\section*{Gordon's formula with a moving nucleus}

I take a spinless, nonrelativistic electron (mass $m$, charge $-e$) bound by the Coulomb force to a point nucleus of charge $Ze$, in SI units. For normalised radial functions positive near the origin, $l\ge1$ and $n\ne n'$, Gordon's formula reads $\langle nl|r|n',l-1\rangle=aG$, with
\begin{equation}
\begin{split}
G={}&\frac{(-1)^{n'-l}}{4(2l-1)!}
\sqrt{\frac{(n+l)!\,(n'+l-1)!}{n_r!\,n_r'!}}\;
\frac{(4nn')^{l+1}(n-n')^{n+n'-2l-2}}{(n+n')^{n+n'}}\\
&\times\left[F(-n_r,-n_r';2l;z)-\left(\frac{n-n'}{n+n'}\right)^2F(-n_r-2,-n_r';2l;z)\right].
\end{split}
\end{equation}
Here $F$ is the Gauss hypergeometric function, $n_r=n-l-1$, $n_r'=n'-l$ and $z=-4nn'/(n-n')^2$. A fixed nucleus gives $a=a_\infty=a_0/Z$, where $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$. I drop this assumption, give the nucleus a mass $M$ and put $\eta=m/M$; the subscript $\infty$ marks fixed-nucleus values.

\paragraph{Where it enters.}
I used the fixed nucleus twice: in the mass $\mu=m$ of the radial equation, and in taking $-e\mathbf r$ as the dipole operator. For any $\mu$, the substitution $r=ax$ with $a=4\pi\varepsilon_0\hbar^2/(Z\mu e^2)$ turns the equation for $u=rR_{nl}$, with $R_{nl}$ the radial function, into
\begin{equation}
-\frac12\frac{d^2u}{dx^2}+\left[\frac{l(l+1)}{2x^2}-\frac1x\right]u=-\frac{u}{2n^2},
\qquad E_n=-\frac{\hbar^2}{2\mu a^2n^2}.
\end{equation}
No mass remains in the differential equation. Hence $G$, the matrix element of $x$ between its normalised solutions, is independent of $\mu$.

\paragraph{The correction.}
From the electron and nuclear positions I form $\mathbf r=\mathbf r_e-\mathbf r_N$ and $\mathbf X=(m\mathbf r_e+M\mathbf r_N)/(m+M)$, with conjugate momenta $\mathbf p$ and $\mathbf P$. The kinetic energy becomes $P^2/[2(m+M)]+p^2/(2\mu)$ with $\mu=m/(1+\eta)$. Writing $\hbar\omega$ for the difference of internal energies, I get
\begin{equation}
a=(1+\eta)\,a_\infty,\qquad \omega=\frac{\omega_\infty}{1+\eta}.
\end{equation}
Since $\mathbf r_e=\mathbf X+\mathbf r/(1+\eta)$ and $\mathbf r_N=\mathbf X-\eta\,\mathbf r/(1+\eta)$, the dipole operator is
\begin{equation}
-e\mathbf r_e+Ze\,\mathbf r_N=(Z-1)e\,\mathbf X-e\,\frac{1+Z\eta}{1+\eta}\,\mathbf r.
\end{equation}
The term in $\mathbf X$ has no matrix element between orthogonal internal states. Apart from the overall sign, the radial dipole element is therefore
\begin{equation}
D=e\,\frac{1+Z\eta}{1+\eta}\,aG=(1+Z\eta)\,e\,a_\infty G.
\end{equation}
The electron's contribution keeps its fixed-nucleus value, and the relative correction $Z\eta$ is the contribution of the moving nuclear charge.

For spontaneous emission I use the golden rule in the electric dipole approximation, with the photon frequency set equal to $\omega$. Let $l_i$ be the initial orbital quantum number and $l$ the larger of the initial and final ones. Summing over final magnetic sublevels gives
\begin{equation}
A=\frac{\omega^3D^2}{3\pi\varepsilon_0\hbar c^3}\,\frac{l}{2l_i+1},
\qquad
\frac{A}{A_\infty}=\frac{(1+Z\eta)^2}{(1+\eta)^3}=1+(2Z-3)\eta+O(\eta^2).
\end{equation}

\paragraph{Size for Balmer-$\alpha$.}
For hydrogen I set $Z=1$ and $M$ to the proton mass, so $\eta$ is 544.6 parts per million (ppm). All three components have $z=-24$ and $\hbar\omega_\infty=(5/72)\,\hbar^2/(ma_0^2)$. In $3s\to2p$ the lower state carries the unprimed labels.

\begin{center}
\begin{tabular}{lccccc}
\hline
Component & $(n,l,n')$ & $G$ & $(a-a_\infty)G$ (pm) & $A_\infty$ ($\mu\mathrm{s}^{-1}$) & $A$ ($\mu\mathrm{s}^{-1}$)\\
\hline
$3s\to2p$ & $(2,1,3)$ & 0.9384 & 0.0270 & 6.3170 & 6.3136\\
$3p\to2s$ & $(3,1,2)$ & 3.0648 & 0.0883 & 22.461 & 22.448\\
$3d\to2p$ & $(3,2,2)$ & 4.7480 & 0.137 & 64.686 & 64.651\\
\hline
\end{tabular}
\end{center}

Each radial integral grows by 544.6 ppm and each $D^2$ by 1090 ppm, while $\omega^3$ falls by 1632 ppm. The frequency factor prevails: $A=A_\infty/(1+\eta)$, a decrease of 544.3 ppm. This factor contains no quantum number, so nuclear motion leaves the ratios of the three rates unchanged.

Does nuclear motion lower the rate for every nuclear charge? The plot shows $A/A_\infty=(1+Z\eta)^2/(1+\eta)^3$ and its first-order form $1+(2Z-3)\eta$ against $\eta$: the rate falls for $Z=1$, but for $Z=2$ the growth of $D^2$ outweighs the fall of $\omega^3$, and the rate exceeds $A_\infty$ over the range shown. The first-order lines depart visibly from the full curves only at mass ratios far above hydrogen's 544.6 ppm.

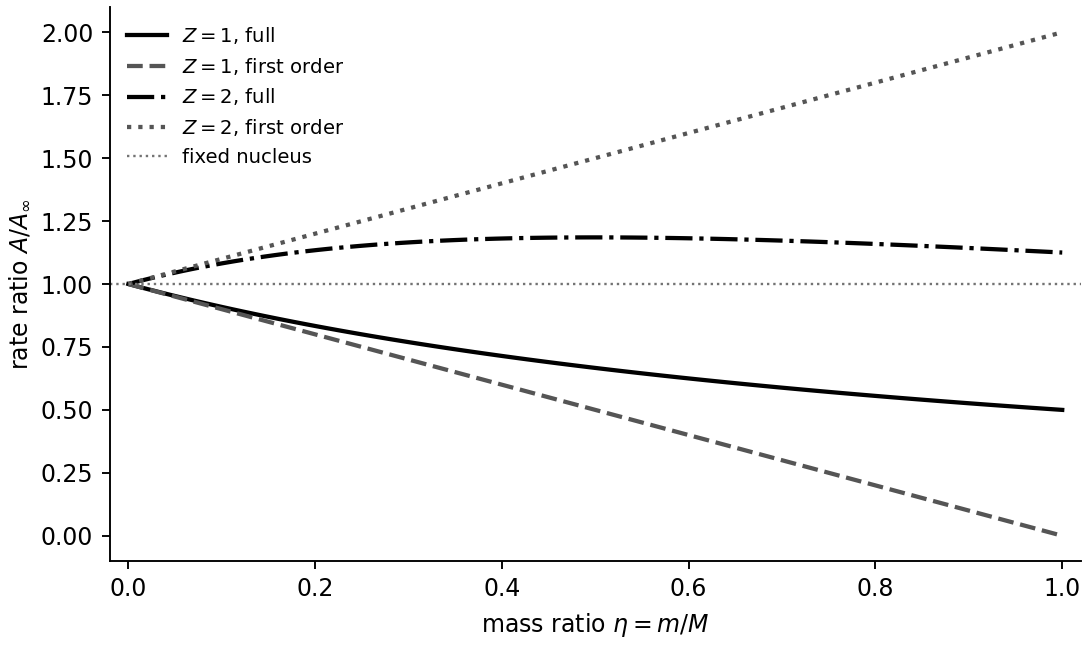

